Dear colleague,

Your plate resonator becomes more strongly coupled as its bias closes the gap. The six problems below, each followed by its solution, lead from the force balance to the coupling, and then to a silicon piston plate with a gap of 2 micrometres.

The conventions are these. A rigid plate of area $A$ and mass $m$ hangs on massless linear springs of total stiffness $k$. It moves as a piston towards a fixed electrode, and the displacement $x$ is positive in that direction. The unbiased gap is $g_0$, so the biased gap is $g_0-x$. The gap is a vacuum, its field is uniform and confined beneath the plate, and damping is left out. The voltage $V>0$ is the electrostatic potential difference across the gap. No static forces act besides the spring force and the electrostatic attraction.

\section*{Problem 1: How far can the bias pull the plate?}

Find the bias that holds the plate at $x$, and the displacement at which the equilibrium loses stability under a fixed voltage.

\subsection*{Solution}

The capacitance is $C_0=\varepsilon_0A/(g_0-x)$, and the plate carries a charge of magnitude $q=C_0V$. Each plate feels the field of the other, $q/(2\varepsilon_0A)$, so the attraction is
\begin{equation}
F=\frac{q^2}{2\varepsilon_0A}=\frac{\varepsilon_0AV^2}{2(g_0-x)^2}.
\label{force}
\end{equation}
Setting $F=kx$ gives
\begin{equation}
V^2=\frac{2kx(g_0-x)^2}{\varepsilon_0A}.
\label{balance}
\end{equation}
The derivative of the right side with respect to $x$ is proportional to $(g_0-x)(g_0-3x)$. It is positive for $x<g_0/3$, vanishes at $x=g_0/3$, and is negative from there to contact. The largest voltage that permits an equilibrium in the open gap is therefore
\begin{equation}
V_{\mathrm{PI}}=\sqrt{\frac{8kg_0^3}{27\varepsilon_0A}},\qquad x_{\mathrm{PI}}=\frac{g_0}{3}.
\label{pullin}
\end{equation}

For stability, the spring force must grow faster with $x$ than the attraction does at fixed $V$. The attraction grows at the rate
\begin{equation}
k_e=\left(\frac{\partial F}{\partial x}\right)_V=\frac{\varepsilon_0AV^2}{(g_0-x)^3}=\frac{2kx}{g_0-x},
\label{soft}
\end{equation}
where the last form uses equation (\ref{balance}). The condition $k_e<k$ becomes $3x<g_0$. The stable branch thus runs from $x=0$ to pull-in at $x=g_0/3$.

\section*{Problem 2: What does a small signal do?}

Add a small voltage $v$ to the bias. Let $\xi$ be the extra displacement and $\rho$ the extra charge. Find the linear relations between them, and relate the transduction factor to $k_e$.

\subsection*{Solution}

Expanding $q=\varepsilon_0AV/(g_0-x)$ to first order gives
\begin{equation}
\rho=C_0v+\eta\,\xi,\qquad \eta=\frac{\varepsilon_0AV}{(g_0-x)^2}.
\label{charge}
\end{equation}
Expanding the force in equation (\ref{force}) gives an extra attraction $k_e\xi+\eta v$. The same factor $\eta$ appears because $\partial F/\partial V=\varepsilon_0AV/(g_0-x)^2$. Newton's law then reads
\begin{equation}
m\ddot\xi+(k-k_e)\xi=\eta v.
\label{motion}
\end{equation}
The term $k_e$ softens the spring while the voltage is held. Squaring $\eta$ and dividing by $C_0$ yields
\begin{equation}
\frac{\eta^2}{C_0}=\frac{\varepsilon_0AV^2}{(g_0-x)^3}=k_e.
\label{key}
\end{equation}
For this geometry, one quantity fixes both the softening and the strength of transduction.

\section*{Problem 3: Which circuit do you see at the terminals?}

For signals proportional to $e^{i\omega t}$, find the small-signal capacitance $\rho/v$. Identify the motional capacitance $C_m$ and the two resonance frequencies.

\subsection*{Solution}

Equation (\ref{motion}) gives $\xi=\eta v/(k-k_e-m\omega^2)$. Inserting this in equation (\ref{charge}),
\begin{equation}
\frac{\rho}{v}=C_0+\frac{C_m}{1-\omega^2/\omega_s^2},\qquad
C_m=\frac{\eta^2}{k-k_e},\qquad
\omega_s^2=\frac{k-k_e}{m}.
\label{circuit}
\end{equation}
This is a capacitor $C_0$ in parallel with a series branch of capacitance $C_m$ and inductance $L_m=m/\eta^2$, since $L_mC_m=1/\omega_s^2$. In this convention the motional capacitance contains the electrostatic softening, and $C_0$ is taken at the biased gap.

The series resonance $\omega_s$ is the free vibration at constant voltage, $v=0$. The parallel resonance $\omega_p$ is the free vibration at constant charge, $\rho=0$. Setting the capacitance in equation (\ref{circuit}) to zero gives
\begin{equation}
\omega_p^2=\omega_s^2\left(1+\frac{C_m}{C_0}\right)
=\frac{k-k_e+\eta^2/C_0}{m}=\frac{k}{m},
\label{parallel}
\end{equation}
where the last step is equation (\ref{key}). The force law shows the same thing directly: at constant charge, $q^2/(2\varepsilon_0A)$ does not depend on the gap, so the bare spring remains. As you raise the bias in this model, $\omega_s$ falls and $\omega_p$ stays in place.

\section*{Problem 4: How large is the coupling?}

Define the electromechanical coupling by $K^2=C_m/(C_0+C_m)$. Express it through the static displacement and follow it to pull-in. Then confirm the result from the static charge--voltage curve.

\subsection*{Solution}

Equations (\ref{key}) and (\ref{circuit}) give $C_m/C_0=k_e/(k-k_e)$. Hence
\begin{equation}
K^2=\frac{C_m}{C_0+C_m}=\frac{k_e}{k}=\frac{2x}{g_0-x},
\qquad 0\le x<\frac{g_0}{3}.
\label{coupling}
\end{equation}
The derivative $2g_0/(g_0-x)^2$ is positive, so the coupling rises steadily from zero. As $x$ approaches $g_0/3$ from the stable side, $C_m$ diverges, $C_0$ stays finite, and $K^2$ tends to 1.

Along the equilibria, equation (\ref{balance}) gives
\begin{equation}
q=\sqrt{2\varepsilon_0Akx},\qquad
V=(g_0-x)\sqrt{\frac{2kx}{\varepsilon_0A}}.
\end{equation}
Dividing $dq/dx$ by $dV/dx$ gives the capacitance of the plate when it is free to follow a slow voltage change:
\begin{equation}
C_T=\frac{dq}{dV}=\frac{\varepsilon_0A}{g_0-3x}.
\label{free}
\end{equation}
At low frequency equation (\ref{circuit}) says $C_T=C_0+C_m$. Therefore
\begin{equation}
K^2=1-\frac{C_0}{C_T}=1-\frac{g_0-3x}{g_0-x}=\frac{2x}{g_0-x},
\end{equation}
in agreement with equation (\ref{coupling}).

The two resonances give a third route. Equation (\ref{parallel}) implies
\begin{equation}
K^2=1-\frac{\omega_s^2}{\omega_p^2}.
\label{frequencies}
\end{equation}
A pair of frequencies taken at one bias thus yields the coupling without knowledge of $m$, $k$ or $A$.

The place of the softening matters when you compare definitions. If you replaced $C_m$ by $\eta^2/k$, the same ratio would become $2x/(g_0+x)$ and would reach $1/2$ at pull-in.

\section*{Problem 5: What bias gives a wanted coupling?}

Eliminate the displacement. Find the bias for a given $K^2$, the coupling at a given bias, and the sensitivity of the coupling to the bias.

\subsection*{Solution}

Solving equation (\ref{coupling}) for the displacement gives
\begin{equation}
\frac{x}{g_0}=\frac{K^2}{2+K^2}.
\label{xofk}
\end{equation}
Dividing equation (\ref{balance}) by the square of equation (\ref{pullin}) and inserting this displacement,
\begin{equation}
\frac{V^2}{V_{\mathrm{PI}}^2}
=\frac{27}{4}\,\frac{x}{g_0}\left(1-\frac{x}{g_0}\right)^2
=\frac{27K^2}{(2+K^2)^3}.
\label{vofk}
\end{equation}

To invert the relation, put $x/g_0=\frac{4}{3}\sin^2\theta$. The middle expression becomes $(3\sin\theta-4\sin^3\theta)^2=\sin^2 3\theta$. On the stable branch $\theta$ runs from 0 to $\pi/6$, so
\begin{equation}
\theta=\frac{1}{3}\arcsin\frac{V}{V_{\mathrm{PI}}},\qquad
K^2=\frac{8\sin^2\theta}{3-4\sin^2\theta}.
\label{kofv}
\end{equation}

For the sensitivity, take the logarithm of equation (\ref{vofk}) and differentiate:
\begin{equation}
2\,\frac{dV}{V}=\left(\frac{1}{K^2}-\frac{3}{2+K^2}\right)d(K^2),
\qquad
V\,\frac{d(K^2)}{dV}=\frac{K^2(2+K^2)}{1-K^2}.
\label{sensitivity}
\end{equation}
The slope diverges at pull-in. The way it does so follows from rewriting equation (\ref{vofk}) as
\begin{equation}
1-\frac{V^2}{V_{\mathrm{PI}}^2}
=\frac{(1-K^2)^2(8+K^2)}{(2+K^2)^3}.
\end{equation}
As $K^2\to1$, the factor multiplying $(1-K^2)^2$ tends to $1/3$, and the left side tends to $2(1-V/V_{\mathrm{PI}})$ to leading order. Hence
\begin{equation}
1-K^2\simeq\sqrt{6\left(1-\frac{V}{V_{\mathrm{PI}}}\right)}
\qquad (V\to V_{\mathrm{PI}}).
\end{equation}
The missing part of the coupling closes as the square root of the remaining voltage margin.

\section*{Problem 6: The silicon piston plate}

A square silicon plate faces an electrode across an unbiased gap of 2 micrometres. Its side has an assumed length of 200 micrometres. Four silicon beams carry it, each with an assumed length $\ell$ of 200 micrometres, width $b$ of 10 micrometres and thickness $t$ of 2 micrometres, the thickness lying along the motion. The beams run along [100], with their faces normal to cube axes. Each is clamped at its outer end and meets the rigid plate without rotation. They carry no axial force and bend with small slopes as slender beams. Plate and electrode are treated as equipotentials. Find the stiffness, the pull-in voltage, and the coupling at a bias of 5 V.

\subsection*{Solution}

First comes the elastic modulus. Under uniaxial stress along [100], let $e_1$ be the axial strain and $e_2$ each of the two equal transverse strains. The free side faces require $C_{12}e_1+(C_{11}+C_{12})e_2=0$. Eliminating $e_2$ from the axial stress $C_{11}e_1+2C_{12}e_2$ gives
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.
\end{equation}
The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) give $E=$ 130 GPa.

Next comes the spring. With $s$ the distance from the clamp divided by $\ell$, the deflection $x(3s^2-2s^3)$ satisfies the unloaded beam equation and has zero slope at both ends. Its bending energy is
\begin{equation}
U=\frac{EI x^2}{2\ell^3}\int_0^1(6-12s)^2\,ds=\frac{1}{2}\,\frac{12EI}{\ell^3}\,x^2,
\qquad I=\frac{bt^3}{12}.
\end{equation}
Each beam therefore contributes $Ebt^3/\ell^3$, and the four together give
\begin{equation}
k=\frac{4Ebt^3}{\ell^3}.
\end{equation}
The result is $k=$ 5.20 N/m. Equation (\ref{pullin}) then puts pull-in at 5.900 V, with the plate displaced by 0.667 micrometres.

The chosen bias lies below pull-in, at 0.847 of the pull-in voltage. Equation (\ref{kofv}) gives
\begin{equation}
K^2=\frac{8\sin^2\theta}{3-4\sin^2\theta},\qquad
\theta=\frac{1}{3}\arcsin\frac{V}{V_{\mathrm{PI}}},
\end{equation}
with the value $K^2=$ 0.341. By equation (\ref{xofk}) the static displacement is 0.292 micrometres. Putting this displacement back into $2x/(g_0-x)$ returns the same coupling. The series resonance lies at 0.812 of the parallel resonance, by equation (\ref{frequencies}).

The sensitivity in equation (\ref{sensitivity}) gives a slope $d(K^2)/dV$ of 0.243 per volt at this bias. To choose another operating point, use equations (\ref{xofk}), (\ref{vofk}) and (\ref{frequencies}):

\begin{center}
\begin{tabular}{cccc}
$K^2$ & $x$ (micrometres) & $V$ (V) & $\omega_s/\omega_p$ \\
\hline
0.1 & 0.0952 & 3.186 & 0.949 \\
0.5 & 0.400 & 5.484 & 0.707 \\
0.9 & 0.621 & 5.889 & 0.316
\end{tabular}
\end{center}

From the last row, a further 0.011 V brings the model plate to pull-in. Over that interval $K^2$ climbs from 0.9 towards 1, while the series resonance falls towards zero and the parallel resonance stays at $\sqrt{k/m}$.

The bias needed for a given coupling climbs steeply at first and then flattens towards pull-in, where a small step in voltage covers a wide range of $K^2$. The curve shows equation (\ref{vofk}) for the silicon plate, with the unbiased gap held at 2 micrometres, the plate side at 200 micrometres and the stiffness at 5.20 N/m. The horizontal lines mark the chosen bias of 5 V and the pull-in voltage.

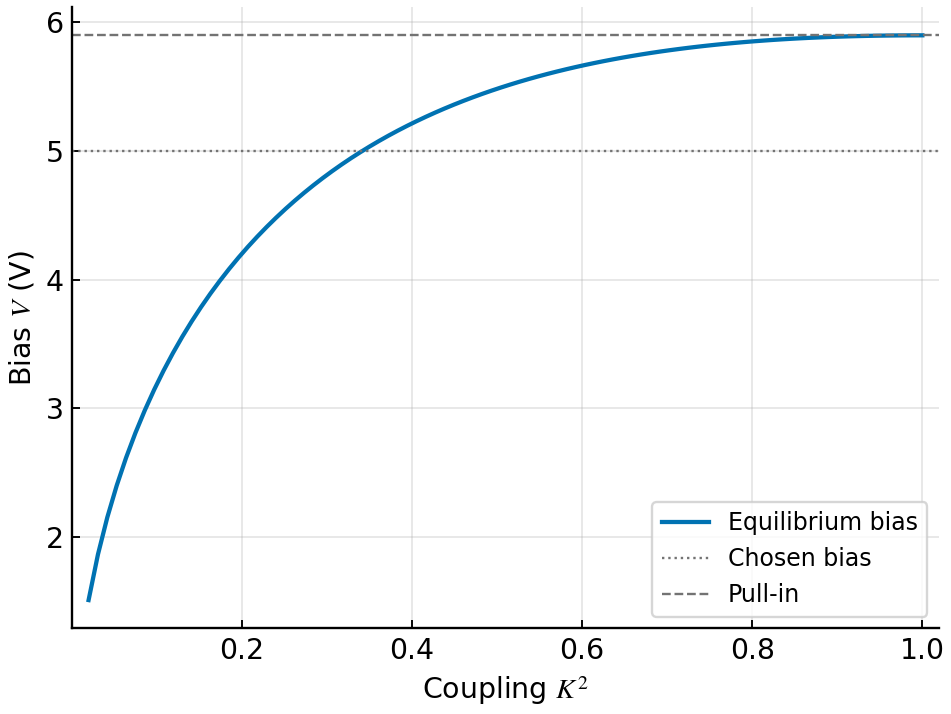

